# Appendix. The Silberstein polarisability of a diatomic and the polarisation catastrophe

## Model and conventions

Hartree atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are in bohr and energies in hartree. A polarisability has the dimension of a volume and is given in bohr³ (a.u.). A dipole points from negative to positive charge, and its energy in a field $\mathbf F$ is $-\boldsymbol\mu\cdot\mathbf F$.

The point-dipole model of a diatomic rests on four premises.

1. Site 1 is fixed at the origin and site 2 at $\mathbf R=R\,\mathbf n$, where $\mathbf n$ is a unit vector.
2. The sites are neutral and have no permanent moments, and no charge passes between them.
3. Each site carries an induced point dipole proportional to the field at its position, which is the applied field plus the field of the other dipole. The constants of proportionality, $a>0$ for site 1 and $b>0$ for site 2, are isotropic and independent of $R$.
4. The applied field $\mathbf F$ is static and uniform.

The polarisability tensor of the pair is defined by $\boldsymbol\mu_1+\boldsymbol\mu_2=\boldsymbol\alpha\,\mathbf F$. Its components along and across $\mathbf n$ are $\alpha_\parallel$ and $\alpha_\perp$. The mean polarisability and the anisotropy are

$$\bar\alpha=\tfrac13(\alpha_\parallel+2\alpha_\perp),\qquad \Delta\alpha=\alpha_\parallel-\alpha_\perp .$$

## Problem 1. The coupling between two point dipoles

*Find the field that a point dipole on one site produces at the other, and resolve it along and across the axis.*

**Solution.** A dipole $\boldsymbol\mu$ at the origin has the potential $\phi(\mathbf r)=-\boldsymbol\mu\cdot\nabla(1/r)$. Its field $-\nabla\phi$ at $\mathbf R$ is $\mathbf T\boldsymbol\mu$, with

$$\mathbf T=\nabla\nabla\frac1r\bigg|_{\mathbf r=\mathbf R}=\frac{3\,\mathbf n\mathbf n^{\mathsf T}-\mathbf 1}{R^3}. \tag{1}$$

The tensor is unchanged by $\mathbf n\to-\mathbf n$, so it also gives the field of site 2 at site 1. The vector $\mathbf n$ is an eigenvector of $\mathbf T$, and so is every vector perpendicular to it. The eigenvalues are

$$t_\parallel=\frac{2}{R^3},\qquad t_\perp=-\frac{1}{R^3}, \tag{2}$$

the second being doubly degenerate. A dipole along the axis therefore produces at its neighbour a field parallel to itself. A dipole across the axis produces an antiparallel field of half that strength.

## Problem 2. The self-consistent dipoles

*Solve for the induced dipoles and obtain $\alpha_\parallel$ and $\alpha_\perp$.*

**Solution.** Premise 3 reads

$$\boldsymbol\mu_1=a(\mathbf F+\mathbf T\boldsymbol\mu_2),\qquad \boldsymbol\mu_2=b(\mathbf F+\mathbf T\boldsymbol\mu_1).$$

Because $a$ and $b$ are scalars, these six equations separate into three pairs in the principal axes of $\mathbf T$. With $t$ standing for the eigenvalue that belongs to the chosen axis, each pair is

$$\mu_1=a(F+t\mu_2),\qquad \mu_2=b(F+t\mu_1). \tag{3}$$

Inserting the second equation into the first gives $\mu_1(1-abt^2)=a(1+bt)F$. For $abt^2\ne1$,

$$\mu_1=\frac{a(1+bt)}{1-abt^2}\,F,\qquad \mu_2=\frac{b(1+at)}{1-abt^2}\,F,$$

and the sum of the two dipoles divided by $F$ is

$$\alpha(t)=\frac{a+b+2abt}{1-abt^2}. \tag{4}$$

The two eigenvalues (2) turn this into the Silberstein formulas,

$$\boxed{\;\alpha_\parallel=\frac{a+b+4ab/R^3}{1-4ab/R^6},\qquad \alpha_\perp=\frac{a+b-2ab/R^3}{1-ab/R^6}\;} \tag{5}$$

Both are symmetric in $a$ and $b$, and both tend to the additive value $a+b$ as $R\to\infty$.

## Problem 3. Mutual induction step by step

*(a) Solve Eq. (3) by iteration from the uncoupled dipoles and find the condition for convergence. (b) Find the leading corrections to additivity in $\bar\alpha$ and $\Delta\alpha$. (c) Determine the sign of $\Delta\alpha$ for $R^6>4ab$.*

**Solution.** (a) Collect the two dipoles in a column $m=(\mu_1,\mu_2)^{\mathsf T}$. The iteration is

$$m^{(k+1)}=m^{(0)}+M\,m^{(k)},\qquad m^{(0)}=\begin{pmatrix}aF\\ bF\end{pmatrix},\qquad M=\begin{pmatrix}0&at\\ bt&0\end{pmatrix}.$$

Since $M^2=abt^2\,\mathbf 1$, one passage of the induced field to the other site and back multiplies a dipole by $abt^2$. Grouping the terms of $\sum_k M^k m^{(0)}$ in pairs and adding the two components gives

$$\alpha(t)=(a+b+2abt)\sum_{k=0}^{\infty}(abt^2)^k . \tag{6}$$

For $abt^2<1$ the series converges to Eq. (4). For $abt^2\ge1$ the increments $M^km^{(0)}$ do not tend to zero, and the iteration fails to converge. Convergence thus requires $R^6>4ab$ along the axis and $R^6>ab$ across it.

(b) The first terms of Eq. (6) are

$$\alpha_\parallel=a+b+\frac{4ab}{R^3}+\frac{4ab(a+b)}{R^6}+O(R^{-9}),$$

$$\alpha_\perp=a+b-\frac{2ab}{R^3}+\frac{ab(a+b)}{R^6}+O(R^{-9}).$$

The terms in $R^{-3}$ cancel in the mean, because $\mathbf T$ is traceless. Hence

$$\bar\alpha=a+b+\frac{2ab(a+b)}{R^6}+O(R^{-9}),\qquad \Delta\alpha=\frac{6ab}{R^3}+\frac{3ab(a+b)}{R^6}+O(R^{-9}). \tag{7}$$

Two isotropic sites form an anisotropic pair at first order in the coupling, while the mean departs from additivity at second order.

(c) Put $x=R^{-3}$ and bring the two formulas (5) to a common denominator:

$$\Delta\alpha=\frac{3abx\,\bigl[2+(a+b)x-4abx^2\bigr]}{(1-4abx^2)(1-abx^2)}. \tag{8}$$

For $4abx^2<1$ the square bracket and both factors of the denominator are positive. In this range the pair is more polarisable along its axis than across it.

## Problem 4. Stability and the polarisation catastrophe

*Construct the energy whose stationary point is Eq. (3) and diagonalise it. Find the separations at which the stationary point is a minimum, and describe the poles of Eq. (5).*

**Solution.** An isolated site needs the field $\mu/a$ to hold the dipole $\mu$, so the work done in polarising it is $\int_0^\mu(\mu'/a)\,d\mu'=\mu^2/2a$. Adding the interaction of the dipoles with each other and with the applied field gives, for one principal axis,

$$U=\frac{\mu_1^2}{2a}+\frac{\mu_2^2}{2b}-t\mu_1\mu_2-F(\mu_1+\mu_2). \tag{9}$$

The conditions $\partial U/\partial\mu_1=\partial U/\partial\mu_2=0$ reproduce Eq. (3). Introduce an in-phase and an out-of-phase coordinate,

$$q_\pm=\frac1{\sqrt2}\left(\frac{\mu_1}{\sqrt a}\pm\frac{\mu_2}{\sqrt b}\right).$$

Then $\mu_1^2/a+\mu_2^2/b=q_+^2+q_-^2$ and $\mu_1\mu_2=\tfrac12\sqrt{ab}\,(q_+^2-q_-^2)$, so that

$$U=\sum_\pm\left(\tfrac12\lambda_\pm q_\pm^2-g_\pm Fq_\pm\right),\qquad \lambda_\pm=1\mp t\sqrt{ab},\qquad g_\pm=\frac{\sqrt a\pm\sqrt b}{\sqrt2}. \tag{10}$$

Here $\lambda_\pm$ is the stiffness of a mode and $g_\pm$ its coupling to the uniform field. The stationary point lies at $q_\pm=g_\pm F/\lambda_\pm$, and the total dipole is $g_+q_++g_-q_-$. It follows that

$$\alpha=\frac{g_+^2}{\lambda_+}+\frac{g_-^2}{\lambda_-},\qquad U_{\rm stat}=-\tfrac12\alpha F^2 . \tag{11}$$

The first of these is the partial-fraction form of Eq. (4). The stationary point is a strict minimum when both stiffnesses are positive, that is, when $abt^2<1$. This is also the convergence condition of Problem 3.

With $u=\sqrt{ab}/R^3$, the stiffnesses of the six modes are

$$\lambda_\pm^\parallel=1\mp2u,\qquad \lambda_\pm^\perp=1\pm u, \tag{12}$$

where each transverse value occurs twice. As $R$ decreases, the in-phase axial mode is the first to lose its stiffness. This happens at $u=\tfrac12$, or

$$\boxed{\;R_c=(4ab)^{1/6}\;} \tag{13}$$

Near this distance $\lambda_+^\parallel=1-(R_c/R)^3$ equals $3(R-R_c)/R_c$ to first order, and Eq. (11) gives

$$\alpha_\parallel=\frac{(\sqrt a+\sqrt b)^2\,R_c}{6\,(R-R_c)}+O(1). \tag{14}$$

The residue is positive for all $a,b>0$. Thus $\alpha_\parallel$ diverges to $+\infty$ as $R$ falls to $R_c$, which is the polarisation catastrophe. For $R<R_c$ the numerator of $\alpha_\parallel$ in Eq. (5) is positive and the denominator negative, so $\alpha_\parallel<0$. In this range $U\to-\infty$ as $|q_+|\to\infty$ along the axis, even at $F=0$. The energy has no minimum, and the solution of Eq. (3) is a saddle point.

The two out-of-phase transverse modes lose their stiffness at $u=1$, or

$$R_\perp=(ab)^{1/6}=2^{-1/3}R_c .$$

The number of unstable modes is therefore zero for $R>R_c$, one for $R_\perp<R<R_c$ and three for $R<R_\perp$. For $a\ne b$, $\alpha_\perp$ has a pole at $R_\perp$. For $a=b$ the coupling $g_-$ vanishes, and Eq. (11) reduces to $\alpha=2a/(1-at)$, that is,

$$\alpha_\parallel=\frac{2a}{1-2a/R^3},\qquad \alpha_\perp=\frac{2a}{1+a/R^3},\qquad R_c=(2a)^{1/3}. \tag{15}$$

For equal sites, $\alpha_\perp$ stays finite and positive through $R_\perp$, because a uniform field does not drive the modes that become unstable there. A positive polarisability component is thus no proof of stability.

Under premises 1–4, Eq. (5) describes a stable equilibrium for $R>R_c$.

## Problem 5. The same threshold in the dispersion energy

*Give the dipoles the kinetic energy $\dot{\boldsymbol\mu}_1^2/(2a\omega_0^2)+\dot{\boldsymbol\mu}_2^2/(2b\omega_0^2)$, so that each isolated site is an isotropic harmonic oscillator of frequency $\omega_0$. Take the coupling (1) to be instantaneous and set $F=0$. Find the interaction energy of the quantised oscillators in their ground state.*

**Solution.** In the coordinates of Problem 4, the kinetic energy for each axis is $(\dot q_+^2+\dot q_-^2)/(2\omega_0^2)$. Together with Eq. (10) this gives $\ddot q_\pm=-\omega_0^2\lambda_\pm q_\pm$, so the normal frequencies are

$$\omega_\pm=\omega_0\sqrt{\lambda_\pm}. \tag{16}$$

For $R>R_c$ all six are real, and each mode contributes half its frequency to the ground-state energy. Subtracting the zero-point energy $3\omega_0$ of the separated sites leaves the dispersion energy

$$W_{\rm disp}=\frac{\omega_0}{2}\Bigl[\sqrt{1-2u}+\sqrt{1+2u}+2\sqrt{1-u}+2\sqrt{1+u}-6\Bigr]. \tag{17}$$

With $\sqrt{1-s}+\sqrt{1+s}=2-s^2/4+O(s^4)$, the bracket becomes $-\tfrac32u^2+O(u^4)$. Hence

$$W_{\rm disp}=-\frac{C_6}{R^6}+O(R^{-12}),\qquad C_6=\tfrac34\,\omega_0\,ab,$$

which is the London formula for this model.

The frequency of the in-phase axial mode vanishes at $R_c$ and is imaginary inside it. Equation (17) then ceases to be real, and the Hamiltonian has no ground state because its potential is an inverted parabola along $q_+$. The divergence of $\alpha_\parallel$ and the branch point of $W_{\rm disp}$ both come from the zero of $\lambda_+^\parallel$. The truncated form $-C_6/R^6$ is finite at $R_c$ and does not reveal the instability.

## Problem 6. Removing the catastrophe by spreading the dipoles

*Replace the point dipole at the position $\mathbf R_i$ of site $i$ by the charge density*

$$\rho_i(\mathbf r)=-\boldsymbol\mu_i\cdot\nabla G_i(\mathbf r-\mathbf R_i),\qquad G_i(\mathbf r)=(\pi w_i^2)^{-3/2}e^{-r^2/w_i^2}.$$

*Assume that each width $w_i$ is such that the Coulomb self-energy of $\rho_i$ equals the work of polarisation in Eq. (9). Find the widths and the couplings, and show that the pair is stable at every $R>0$.*

**Solution.** The density $\rho_i$ has no net charge and has the dipole moment $\boldsymbol\mu_i$, so its energy in the uniform field is unchanged. The Coulomb energy of a density with Fourier transform $\tilde\rho(\mathbf k)$ is

$$U_C=\frac12\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,|\tilde\rho(\mathbf k)|^2 . \tag{18}$$

The transform of $G_i$ is $e^{-k^2w_i^2/4}$, which gives

$$\tilde\rho_i(\mathbf k)=-\mathrm i\,(\mathbf k\cdot\boldsymbol\mu_i)\,e^{-k^2w_i^2/4}\,e^{-\mathrm i\mathbf k\cdot\mathbf R_i}.$$

The angular average of $(\mathbf k\cdot\boldsymbol\mu_i)^2$ is $k^2\mu_i^2/3$, so the self-energy of one site is

$$\frac{\mu_i^2}{3\pi}\int_0^\infty k^2e^{-k^2w_i^2/2}\,dk=\frac{\mu_i^2}{2}\,\frac{\sqrt{2/\pi}}{3w_i^3}.$$

Equating it to $\mu_1^2/2a$ and $\mu_2^2/2b$ fixes the widths:

$$w_1^3=\sqrt{\frac2\pi}\;\frac a3,\qquad w_2^3=\sqrt{\frac2\pi}\;\frac b3 . \tag{19}$$

Two unit charges distributed as $G_1$ and $G_2$ have the interaction energy

$$v(R)=\frac2\pi\int_0^\infty e^{-k^2w^2/4}\,\frac{\sin kR}{kR}\,dk=\frac{\operatorname{erf}(R/w)}{R},\qquad w^2=w_1^2+w_2^2 .$$

Each $\rho_i$ is obtained from $G_i$ by applying $\boldsymbol\mu_i\cdot\partial/\partial\mathbf R_i$. The two dipolar densities therefore interact with the energy $-\boldsymbol\mu_1\cdot(\nabla\nabla v)\,\boldsymbol\mu_2$, and $\nabla\nabla v$ takes the place of $\mathbf T$. Its eigenvalues are $v''(R)$ along the axis and $v'(R)/R$ across it. With $y=R/w$,

$$t_\parallel=\frac1{R^3}\left[2f(y)-\frac{4}{\sqrt\pi}\,y^3e^{-y^2}\right],\qquad t_\perp=-\frac{f(y)}{R^3},\qquad f(y)=\operatorname{erf}y-\frac{2}{\sqrt\pi}\,y\,e^{-y^2}. \tag{20}$$

As $y\to\infty$, $f\to1$ and the point couplings (2) are recovered. Equations (4) and (9)–(11) were derived for a general $t$ and hold with the new couplings.

By the choice (19), the energy (9) at $F=0$, summed over the three axes, is the Coulomb energy (18) of $\rho_1+\rho_2$. The integrand of Eq. (18) is non-negative, so this energy is positive unless $\tilde\rho_1+\tilde\rho_2$ vanishes for all $\mathbf k$. With site 1 at the origin, the real part of that sum is proportional to $(\mathbf k\cdot\boldsymbol\mu_2)\sin(\mathbf k\cdot\mathbf R)$. For $R>0$ its vanishing requires $\boldsymbol\mu_2=0$, and the imaginary part then requires $\boldsymbol\mu_1=0$.

The quadratic form is thus positive definite. All six stiffnesses are positive at every $R>0$, and by Eq. (11) both polarisability components are finite and positive.

## Problem 7. The polarisability of a free hydrogen atom

*(a) Show that a non-degenerate quantum ground state cannot have a negative static polarisability along any axis. (b) Calculate the polarisability of the non-relativistic hydrogen atom with a fixed nucleus.*

**Solution.** (a) Let $\hat\mu$ be the component of the dipole operator along the field, so that the perturbation is $-F\hat\mu$. The polarisability is defined by the second-order energy, $W^{(2)}=-\tfrac12\alpha F^2$. Rayleigh–Schrödinger perturbation theory gives

$$\alpha=2\sum_{n\ne0}\frac{|\langle n|\hat\mu|0\rangle|^2}{W_n-W_0}, \tag{21}$$

where the sum includes the continuum. Every denominator is positive, so $\alpha\ge0$.

(b) The unperturbed problem is $H_0=-\tfrac12\nabla^2-1/r$, with $\psi_0=e^{-r}/\sqrt\pi$ and $W_0=-\tfrac12$. The electron has the dipole $-\mathbf r$, so a field along $z$ adds $V=Fr\cos\theta$. The first-order energy vanishes by parity, and the first-order wavefunction obeys $(H_0-W_0)\psi_1=-V\psi_0$.

Write $\psi_1=-F\,p(r)\cos\theta\,\psi_0$. Using $\nabla\psi_0=-\hat{\mathbf r}\,\psi_0$, one finds

$$-\frac12\left(p''+\frac{2p'}{r}-\frac{2p}{r^2}\right)+p'=r .$$

For $p=r+r^2/2$ the expression in parentheses equals 2 and $p'=1+r$, so the equation is satisfied, and $\psi_1$ is regular and normalisable. The second-order energy is $\langle\psi_0|V|\psi_1\rangle$. The angular average of $\cos^2\theta$ is $\tfrac13$, and therefore

$$\alpha_{\rm H}=\frac83\int_0^\infty r^3\left(r+\frac{r^2}{2}\right)e^{-2r}\,dr=\frac83\left(\frac34+\frac{15}{16}\right)=\frac92 . \tag{22}$$

## Problem 8. H₂ built from two free atoms

*Model H₂ by two sites with the free-atom polarisability $a=b=4.5$ a.u. of Eq. (22), at the given separation $R=1.4$ bohr. (a) Locate this geometry relative to $R_c$ and $R_\perp$. (b) Evaluate the Silberstein formulas and interpret the result. (c) Find the site polarisabilities for which point dipoles would be stable at this separation. (d) Repeat the calculation with the Gaussian dipoles of Problem 6.*

**Solution.** (a) The two critical distances are

$$R_c=(2a)^{1/3}=2.08\ \text{bohr},\qquad R_\perp=a^{1/3}=1.65\ \text{bohr}.$$

The given separation is 0.673 times $R_c$, and it also lies inside $R_\perp$. The coupling parameter is $u=a/R^3=1.64$. By Eq. (12) the in-phase axial mode has the stiffness −2.28, and the two out-of-phase transverse modes have the stiffness −0.640. Three of the six modes are unstable.

(b) Equation (5), in its equal-site form (15), gives

$$\alpha_\parallel=\frac{2a}{1-2u}=−3.95\ \text{a.u.},\qquad \alpha_\perp=\frac{2a}{1+u}=3.41\ \text{a.u.},$$

compared with the additive value $2a=9.0$ a.u.

The axial component is negative, so the dipoles that solve Eq. (3) point against an axial field. By Problem 7(a), this value cannot be the polarisability of a non-degenerate ground state. Its stationary energy $-\tfrac12\alpha_\parallel F^2$ is positive and lies above the energy $U=0$ of the unpolarised pair, in agreement with the saddle point found in Problem 4. The anisotropy, −7.36 a.u., has the sign that Eq. (8) excludes in the stable range.

The transverse component is positive, but it too belongs to a saddle point, since $\lambda_-^\perp<0$. The mean, 0.957 a.u., is also positive and so conceals the negative axial component.

The iteration of Problem 3 diverges in both directions: its factor $abt^2$ is 10.8 along the axis and 2.69 across it. In the oscillator model of Problem 5, three frequencies are imaginary and there is no ground state from which to take a dispersion energy.

(c) For equal point sites, stability requires $2a/R^3<1$, or

$$a<\frac{R^3}{2}=1.37\ \text{a.u.}$$

The free-atom value exceeds this bound by a factor of 3.28.

(d) The assumed width rule (19) gives $w_1=w_2=1.06$ bohr, so that $w=1.50$ bohr and $y=0.932$. The couplings follow from Eq. (20), the stiffnesses from Eq. (10) and the polarisabilities from Eq. (4). The table compares the two models at $R=1.4$ bohr.

| Quantity | Point dipoles | Gaussian dipoles |
|---|---|---|
| $t_\parallel$ (bohr⁻³) | 0.729 | −0.00860 |
| $t_\perp$ (bohr⁻³) | −0.364 | −0.135 |
| $\lambda_+^\parallel$ | −2.28 | 1.04 |
| $\lambda_-^\parallel$ | 4.28 | 0.961 |
| $\lambda_+^\perp$ | 2.64 | 1.61 |
| $\lambda_-^\perp$ | −0.640 | 0.391 |
| $\alpha_\parallel$ (a.u.) | −3.95 | 8.66 |
| $\alpha_\perp$ (a.u.) | 3.41 | 5.59 |
| $\bar\alpha$ (a.u.) | 0.957 | 6.62 |
| $\Delta\alpha$ (a.u.) | −7.36 | 3.07 |

With Gaussian dipoles all stiffnesses are positive, as Problem 6 requires, and $\alpha_\parallel>\alpha_\perp>0$. The separation is smaller than the combined width $w$, and the overlap of the two densities reverses the sign of the axial coupling. Both couplings are then negative, so both components lie below $2a$. These values belong to the Gaussian model with its assumed width rule.

Point and Gaussian dipoles give nearly the same stiffnesses $\lambda_+^\parallel$ and $\lambda_-^\perp$ at large $R$ but part as the sites approach, as the plot shows for $a=b=4.5$ a.u. and $w=1.50$ bohr. For point dipoles $\lambda_+^\parallel$ crosses zero at $R_c=2.08$ bohr and $\lambda_-^\perp$ at $R_\perp=1.65$ bohr, so both are negative at the H₂ separation of 1.4 bohr. The two Gaussian curves stay positive throughout.

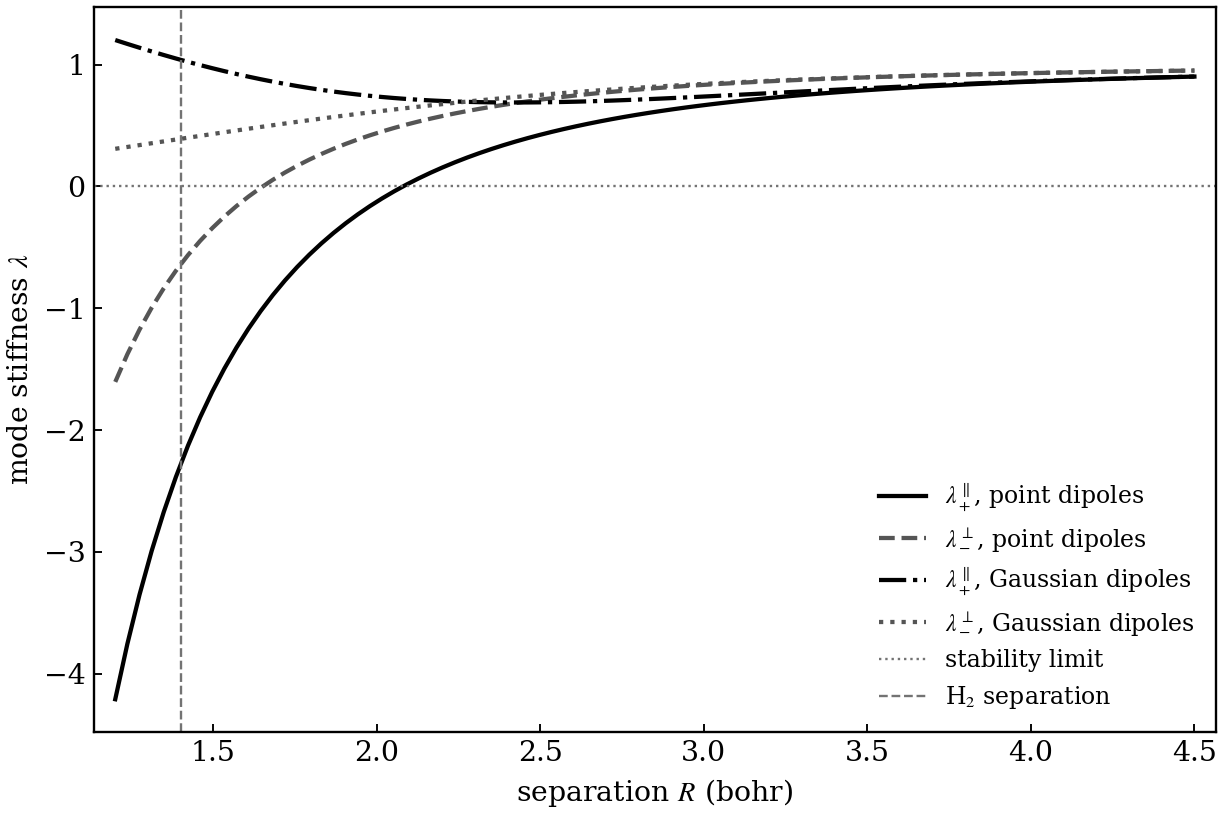

The two columns share the same site polarisabilities, the same separation and the same linear equations (3), and differ in the coupling $t$. The negative axial polarisability of −3.95 a.u. is thus a consequence of applying the point-dipole coupling $2/R^3$ to two free hydrogen atoms at 1.4 bohr, inside their critical distance of 2.08 bohr.